The 10 K run for the star is back: one central spin ½ coupled antiferromagnetically to eight outer ones, $J/k_B=100$ K, no couplings among the outer spins. It is an idealised Heisenberg model with equal $g$ factors and no anisotropy, solved exactly in the weak-field limit.

I expected a flat-topped distribution of the total spin component $M$ in panel (a), and the dark blue squares nearly give one. But the top has drooping corners: the outermost two squares that still carry weight sit slightly below the six between them. Is that droop the first sign of excited states? If so, it should also tell me how far up in temperature I can use the ground multiplet alone.

**What is in the ground multiplet.** The eight outer spins line up with each other to make spin 4, and the centre opposes them. Total spin $S=7/2$, so eight states, equally likely in zero field.

**What comes next.** Let the outer spins make only 3, with the centre still opposed: $S=5/2$, higher by $J/2$, which is 50 K. There are seven such multiplets. (One reversed outer spin can sit in eight places; one combination of these already belongs to outer spin 4.)

These newcomers have no states at the corners. They add weight only to the six inner values of $M$. At 10 K, relative to 1 for a ground state, the added weight is

$$x=7e^{-50/10}=0.047 .$$

The total weight is $8+6x=8.28$, so each corner should lie $0.047/8.28\approx0.006$ below the plateau. On the probability axis that is a little over a tenth of the distance between two labelled ticks.

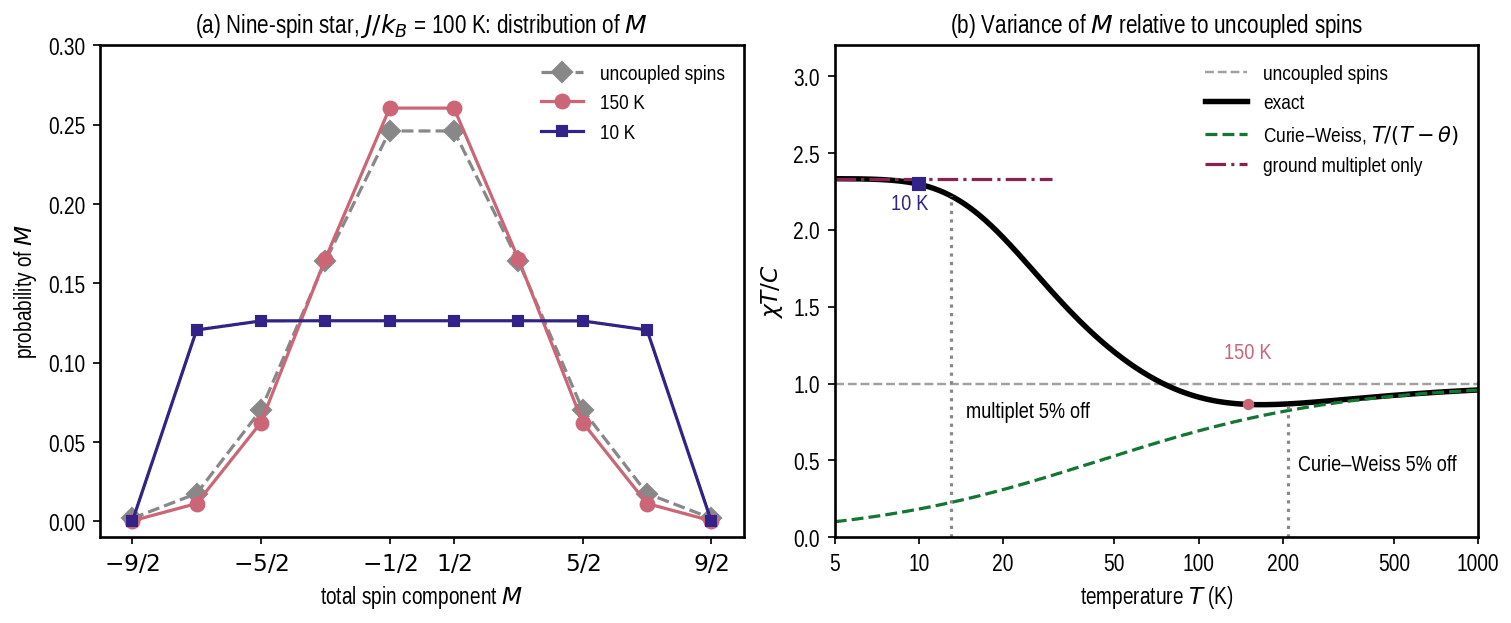

The corners hang by about that much. Explanation kept.

**Now the range.** Panel (b) shows $\chi T/C$, with $\chi$ the susceptibility and $C$ the Curie constant of nine free spins. This is the mean of $M^2$ divided by its value for uncoupled spins, $9\times\frac14$. A multiplet of spin $S$ has mean $M^2$ equal to $S(S+1)/3$, so the ground multiplet alone gives $21/4$, and the dash-dotted line stands at $\frac{21/4}{9/4}=7/3$.

With the seven newcomers included,

$$\langle M^2\rangle=\frac{42+17.5\,x}{8+6x},\qquad x=7e^{-50\,\mathrm K/T}.$$

When is the simple value $21/4$ too high by 5%? Setting it equal to 1.05 times this expression gives $x=0.16$, and then

$$T=\frac{50\ \mathrm K}{\ln(7/0.16)}\approx13.2\ \mathrm K .$$

The left dotted line, placed with the full spectrum, stands at 13.0 K. My sum leaves out everything above the first excited level, so a small difference is no surprise.

What I want to remember is the 7. With a single excited multiplet at the same 50 K, the limit would have been $50/\ln(1/0.16)\approx27$ K. Find 27 K on the axis, just before the dash-dotted line ends, and look at the black curve: it has already lost more than a quarter of its low-temperature height. The gap alone doesn't set the range of a ground-state formula. The number of states waiting above the gap counts too.

**From the hot end.** Here the simple formula is Curie–Weiss, $\chi T/C=T/(T-\theta)$. The temperature $\theta$ comes from the average over sites of the summed couplings: the centre has eight bonds, each outer spin one, so the average is $16J/9$. For spin ½,

$$\theta=-\frac14\cdot\frac{16}{9}\cdot100\ \mathrm K=-44.4\ \mathrm K .$$

The green curve comes within 5% of the black one at about 210 K and stays within that up to the end of the plot at 1000 K.

Between the dotted lines the two formulas don't even agree on the direction of the effect. Follow the black curve to where it crosses the grey line at 1, and read the temperature there. A single measurement at that point would give exactly the susceptibility of nine uncoupled spins. Drop straight down to the green curve: Curie–Weiss is too low by more than a third.

I can see why a crossing is needed. At high temperature the direct bonds matter first, and each favours opposite spins, which makes $\langle M^2\rangle$ smaller. On cooling, the outer spins, all opposed to the same centre, become parallel to each other. That makes $\langle M^2\rangle$ larger, and eventually it wins. Curie–Weiss with this $\theta$ contains only the summed bonds; it has no way to turn upwards on cooling.

**For use, at 5% tolerance:**

- Below about 13 K: ground multiplet, $\chi T/C=7/3$.
- Above about 210 K: Curie–Weiss with $\theta=-44.4$ K.
- Between them: use the full spectrum.

$J$ is the only energy in the problem, so for another star of this shape the limits move with it: $0.13\,J/k_B$ and $2.1\,J/k_B$.